## Capacitance of an infinite comb of thin coplanar lines

### 1. Premises and conventions

Parallel lines of width $w$ lie in the plane $y=0$, separated by spaces of width $g$. They run along the third axis, and all charges and capacitances are per unit length along it. The pitch is $p=w+g$, measured from line centre to line centre, and the line fraction is $f=w/p$ with $0<f<1$. Line number $n$ occupies $|x-np|\le w/2$ for every integer $n$.

The derivation uses four premises.

1. Each line is an equipotential of zero thickness. Line $n$ has the potential $(-1)^nV/2$ with $V>0$, so neighbouring lines differ by $V$.
2. One linear, isotropic dielectric of uniform permittivity $\varepsilon$ fills the space above, below and between the lines, and it holds no free charge.
3. The potential $\varphi(x,y)$ is bounded and has the period $2p$ in $x$.
4. The potential is continuous, and at a distance $r$ from a line edge the field grows no faster than $r^{-1/2}$.

By premise 2, $\nabla^2\varphi=0$ off the lines.

The complete elliptic integral of the first kind is written as a function of its modulus $k$:

$$K(k)=\int_0^{\pi/2}\frac{du}{\sqrt{1-k^2\sin^2u}},\qquad k'=\sqrt{1-k^2}.$$

The capacitance $C$ of a gap is defined by the two half lines that border it. Let $Q$ be the charge on both faces of the half line $0<x<w/2$. Then $C=Q/V$.

### 2. Uniqueness and symmetry

Let $d$ be the difference of two potentials that meet the premises. It is harmonic off the lines, vanishes on them and has the period $2p$. Green's first identity over one period expresses $\int|\nabla d|^2\,dx\,dy$ through boundary terms, each of which vanishes:

- The two lateral sides cancel by periodicity.
- For $|y|\to\infty$ a bounded periodic harmonic function is a constant plus exponentially decaying modes, so $d\,\partial_yd\to0$.
- On the lines $d=0$.
- On a small circle of radius $r$ around an edge, the length is proportional to $r$, the gradient is at most of order $r^{-1/2}$ and $d$ is bounded, so the contribution tends to zero.

Hence $\nabla d=0$. Since $d$ vanishes on the lines, $d=0$, and the potential is unique.

The functions $\varphi(-x,y)$, $\varphi(x,-y)$, $-\varphi(x+p,y)$ and $-\varphi(p-x,y)$ all meet the same conditions as $\varphi(x,y)$. By uniqueness they equal it. Four consequences follow.

- $\partial_x\varphi=0$ on $x=0$, and with the period $2p$ also on $x=p$.
- $\partial_y\varphi=0$ in the gaps of the plane $y=0$.
- The average of $\varphi$ over a period in $x$ is zero, so $\varphi\to0$ for $|y|\to\infty$.
- The half line $p-w/2<x<p$ carries the charge $-Q$, so $C$ is the same whichever side of the gap defines it.

It therefore suffices to solve in the half-strip $0<x<p$, $y>0$. Its boundary has four parts: a half line at $+V/2$, the gap with zero normal field, a half line at $-V/2$, and an outer part with zero normal field. The outer part consists of the sides $x=0$ and $x=p$, joined at infinity.

### 3. Charge from the stream function

The half-strip is simply connected, so $\varphi$ has a harmonic conjugate $\psi$ there, with

$$\partial_x\varphi=\partial_y\psi,\qquad \partial_y\varphi=-\partial_x\psi. \tag{1}$$

On $x=0$ and on $x=p$, $\partial_y\psi=\partial_x\varphi=0$, so $\psi$ is constant on each side. The gradient of $\varphi$ decays exponentially with $y$, so the two constants agree. Set them to zero. In the gap $\partial_x\psi=-\partial_y\varphi=0$, so $\psi$ has one value $\psi_g$ there.

The surface charge on an upper face is $-\varepsilon\,\partial_y\varphi=\varepsilon\,\partial_x\psi$. The upper face of the half line thus carries

$$\int_0^{w/2}\varepsilon\,\partial_x\psi\,dx=\varepsilon\,\psi_g .$$

The lower face carries the same charge by symmetry. Therefore

$$Q=2\varepsilon\psi_g,\qquad C=\frac{2\varepsilon\psi_g}{V}. \tag{2}$$

What remains is to find $\psi_g$.

### 4. From the half-strip to the upper half-plane

With $z=x+iy$, let

$$t=-\cos\frac{\pi z}{p}=-\cos\frac{\pi x}{p}\cosh\frac{\pi y}{p}+i\sin\frac{\pi x}{p}\sinh\frac{\pi y}{p}. \tag{3}$$

For fixed $y>0$ and $0<x<p$, the point $t$ runs once along the upper half of an ellipse with foci $\pm1$. As $y$ grows from zero, these confocal half-ellipses cover the open upper half-plane once. The map is therefore one-to-one onto $\operatorname{Im}t>0$.

The boundary points go to

$$t(0)=-1,\quad t(w/2)=-k,\quad t(p-w/2)=k,\quad t(p)=1,\qquad k=\cos\frac{\pi f}{2}. \tag{4}$$

It follows that $k'=\sin(\pi f/2)$. The half line at $+V/2$ is now the interval $(-1,-k)$, the gap is $(-k,k)$, and the half line at $-V/2$ is $(k,1)$. The outer part is the rest of the real axis together with infinity.

### 5. From the half-plane to a rectangle

Let

$$s(t)=\int_0^t\frac{d\tau}{\sqrt{(1-\tau^2)(k^2-\tau^2)}}, \tag{5}$$

with the root positive on $(-k,k)$ and continued through the upper half-plane.

**The gap.** For $\tau=k\sin u$ the differential in (5) becomes $du/\sqrt{1-k^2\sin^2u}$. Hence $s(\pm k)=\pm K(k)$, and the gap becomes a horizontal side of half-length $K(k)$.

**The lines.** When $\tau$ passes above the point $k$ from left to right, the argument of $k-\tau$ changes from $0$ to $-\pi$. The inverse root gains the factor $i$, so $s$ turns upward. The length of this side is

$$\int_k^1\frac{d\tau}{\sqrt{(1-\tau^2)(\tau^2-k^2)}} .$$

Substitute $\tau^2=1-k'^2\sin^2u$. Then $1-\tau^2=k'^2\sin^2u$, $\tau^2-k^2=k'^2\cos^2u$ and $\tau\,d\tau=-k'^2\sin u\cos u\,du$. The integrand becomes $-du/\tau$, with $u$ running from $\pi/2$ to $0$, and the length is $K(k')$.

**The outer part.** When $\tau$ passes above the point $1$, a second factor $i$ makes the integrand negative, so $s$ moves to the left. With $\tau=1/v$,

$$\int_1^\infty\frac{d\tau}{\sqrt{(\tau^2-1)(\tau^2-k^2)}}=\int_0^1\frac{dv}{\sqrt{(1-v^2)(1-k^2v^2)}}=K(k).$$

Infinity therefore goes to $s=iK(k')$. The interval $t<0$ follows by reflection in the imaginary axis.

The real axis is thus carried once around the rectangle with corners $\pm K(k)$ and $\pm K(k)+iK(k')$. By the argument principle, the upper half-plane is mapped one-to-one onto its interior.

### 6. Potential and capacitance

In the rectangle the left side is at $+V/2$, the right side is at $-V/2$, and the normal derivative vanishes on the bottom and the top. These conditions are met by

$$\varphi+i\psi=-\frac{V}{2}\,\frac{s-iK(k')}{K(k)}, \tag{6}$$

that is, by

$$\varphi=-\frac{V}{2}\,\frac{\operatorname{Re}s}{K(k)},\qquad \psi=\frac{V}{2}\,\frac{K(k')-\operatorname{Im}s}{K(k)} .$$

The additive constant makes $\psi=0$ on the top side, as Section 3 requires.

Extended by the reflections of Section 2, this potential meets all the premises:

- It is bounded and periodic, since $\operatorname{Re}s$ is bounded and the reflections repeat with the period $2p$.
- At a line edge $t$ is locally linear in $z$, and $s$ varies as the square root of the distance, so the field grows as $r^{-1/2}$.
- At a line centre $t\pm1$ is quadratic in the distance, so $s$ is locally linear and the field is finite.

By uniqueness it is the solution. In the gap $\operatorname{Im}s=0$, so $\psi_g=(V/2)\,K(k')/K(k)$. Equation (2) then gives

$$\boxed{\,C=\varepsilon\,\frac{K(k')}{K(k)},\qquad k=\cos\frac{\pi f}{2},\quad k'=\sin\frac{\pi f}{2}\,} \tag{7}$$

The capacitance depends on $w$ and $g$ through $f$ alone. Each line borders two gaps, so the magnitude of its charge is twice $CV$.

At $f=1/2$ the two moduli are equal, $k=k'=1/\sqrt2$, and

$$C(1/2)=\varepsilon. \tag{8}$$

### 7. Self-duality without elliptic integrals

Equation (8) also follows from an exchange of lines and gaps. In the half-strip, regard $\psi$ as the potential of a second problem in the same dielectric. By Section 3 it has the constant value $\psi_g$ on the former gap and is zero on $x=0$ and $x=p$. On the former lines $\varphi$ is constant, so $\partial_y\psi=\partial_x\varphi=0$.

Continue $\psi$ as an odd function across $x=0$ and $x=p$, and as an even function across $y=0$. The result is the potential of a complementary comb. Its lines fill the former gaps, have the width $g$ and the same pitch $p$, and lie at the alternating potentials $\pm\psi_g$. Since $|\nabla\psi|=|\nabla\varphi|$, the edge condition holds as well. The line fraction of this comb is $g/p=1-f$.

By (2), the voltage between its neighbouring lines is

$$V^*=2\psi_g=\frac{CV}{\varepsilon}.$$

The upper face of its half line from $x=p/2$ to $x=p-w/2$ carries

$$-\varepsilon\int_{p/2}^{p-w/2}\partial_y\psi\,dx=-\varepsilon\int_{p/2}^{p-w/2}\partial_x\varphi\,dx=\varepsilon\left[\varphi(p/2,0)-\varphi(p-w/2,0)\right]=\frac{\varepsilon V}{2},$$

because $\varphi(p/2,0)=0$ by antisymmetry. Both faces together carry $Q^*=\varepsilon V$. Hence $C^*=Q^*/V^*=\varepsilon^2/C$, or

$$C(f)\,C(1-f)=\varepsilon^2. \tag{9}$$

At $f=1/2$ the comb is congruent to its complement. Then $C^2=\varepsilon^2$, and since $C>0$, equation (8) follows. Equation (7) has the same property, because replacing $f$ by $1-f$ exchanges $k$ and $k'$.

### 8. Charge density and a test by superposition

Let $\theta=\pi x/p$. On the half line $0<x<w/2$, equation (5) gives

$$\operatorname{Im}s=\int_k^{\cos\theta}\frac{d\tau}{\sqrt{(1-\tau^2)(\tau^2-k^2)}} .$$

The charge density summed over both faces is $\sigma=2\varepsilon\,\partial_x\psi$. Differentiation with respect to the upper limit yields

$$\sigma(x)=\frac{\pi\varepsilon V}{p\,K(k)}\,\frac{1}{\sqrt{\cos^2\theta-k^2}}=\frac{\pi\varepsilon V}{p\,K(k)}\,\frac{1}{\sqrt{k'^2-\sin^2\theta}} . \tag{10}$$

This density must reproduce the potential $V/2$ at the centre of its own line. Line charges $(-1)^n\lambda$ at the positions $x=np$ produce the potential

$$-\frac{\lambda}{2\pi\varepsilon}\ln\left|\tan\frac{\pi z}{2p}\right| .$$

This function is harmonic away from the charges and has the logarithmic singularity of $+\lambda$ at each zero of the tangent and of $-\lambda$ at each pole. It tends to zero for $|y|\to\infty$, where the modulus of the tangent tends to 1.

Superposing the charges of the whole comb gives

$$\varphi(0,0)=-\frac{1}{2\pi\varepsilon}\int_{-w/2}^{w/2}\sigma(x)\ln\left|\tan\frac{\pi x}{2p}\right|dx .$$

Insert (10), use the evenness of the integrand and substitute $\sin\theta=k'\sin u$. Then $d\theta/\sqrt{k'^2-\sin^2\theta}=du/\cos\theta$, and

$$\varphi(0,0)=\frac{V}{\pi K(k)}\,J,\qquad J=-\int_0^{\pi/2}\frac{\ln\tan(\theta/2)}{\sqrt{1-k'^2\sin^2u}}\,du,\quad \theta=\arcsin(k'\sin u).$$

The condition $\varphi(0,0)=V/2$ is equivalent to

$$J=\frac{\pi}{2}K(k). \tag{11}$$

The two sides of (11) are evaluated separately in Section 10.

### 9. Narrow lines and narrow gaps

For $f\to0$, $k'\to0$ and $\theta/2\to(k'/2)\sin u$. The integral in (11) then approaches

$$J\to-\int_0^{\pi/2}\ln\left(\frac{k'}{2}\sin u\right)du=\frac{\pi}{2}\ln\frac{4}{k'},$$

where $\int_0^{\pi/2}\ln\sin u\,du=-(\pi/2)\ln2$ was used. Thus $K(k)\to\ln(4/k')$, while $K(k')\to\pi/2$ and $k'\to\pi f/2$. Equation (7) becomes

$$C\to\frac{\pi\varepsilon}{2\ln[8/(\pi f)]}\qquad(f\to0). \tag{12}$$

Duality (9) turns this into the law for narrow gaps:

$$C\to\frac{2\varepsilon}{\pi}\ln\frac{8}{\pi(1-f)}\qquad(f\to1). \tag{13}$$

The capacitance vanishes logarithmically for narrow lines and diverges logarithmically for narrow gaps.

The full result (7) is compared with the limiting laws (12) and (13) in the plot of $C/\varepsilon$ against the line fraction $f$. Each law merges with the full curve at its own end and departs from it towards the other. At $f=1/2$ both are still close, with (12) lying 3.5% below the exact value $C=\varepsilon$ and (13) lying 3.6% above it.

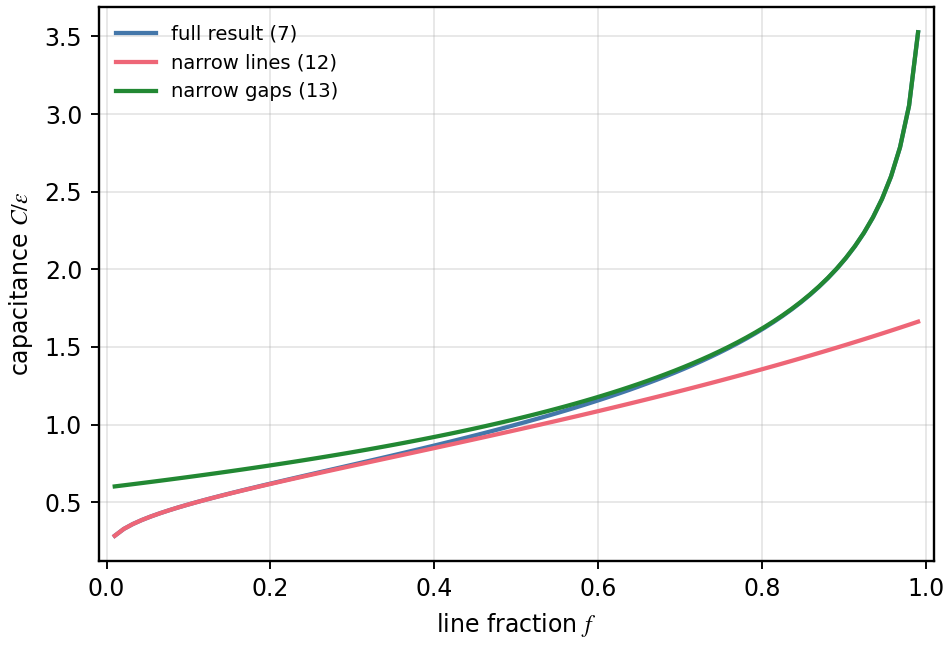

### 10. Numerical illustration: an Al comb in SiO₂

An Al comb with lines of 1 µm and spaces of 3 µm is embedded in SiO₂. It is modelled by the premises of Section 1: the lines are equipotentials of zero thickness, and the oxide is a uniform dielectric with an assumed relative permittivity of 4. The capacitances below belong to this model.

The pitch is 4 µm and the line fraction is $f=$ 0.250. The moduli and elliptic integrals are:

| Quantity | Value |
|---|---|
| $k=\cos(\pi f/2)$ | 0.92388 |
| $k'=\sin(\pi f/2)$ | 0.38268 |
| $K(k)$ | 2.4001 |
| $K(k')$ | 1.6336 |
| $K(k')/K(k)$ | 0.68063 |

Numerical quadrature of the superposition integral gives $J=$ 3.77006, and the right side of (11) is 3.77006. The charge density therefore produces the prescribed potential at the line centre.

The permittivity of the model oxide is 35.4 pF/m. By (7), the capacitance of each gap is

$C=$ 24.1 pF/m.

It is smaller than the value $\varepsilon$ of a comb with equal lines and spaces, because $k>k'$ and $K$ increases with its modulus. With two gaps per line, the charge on a line divided by the voltage between neighbours is twice $C$, or 48.2 pF/m.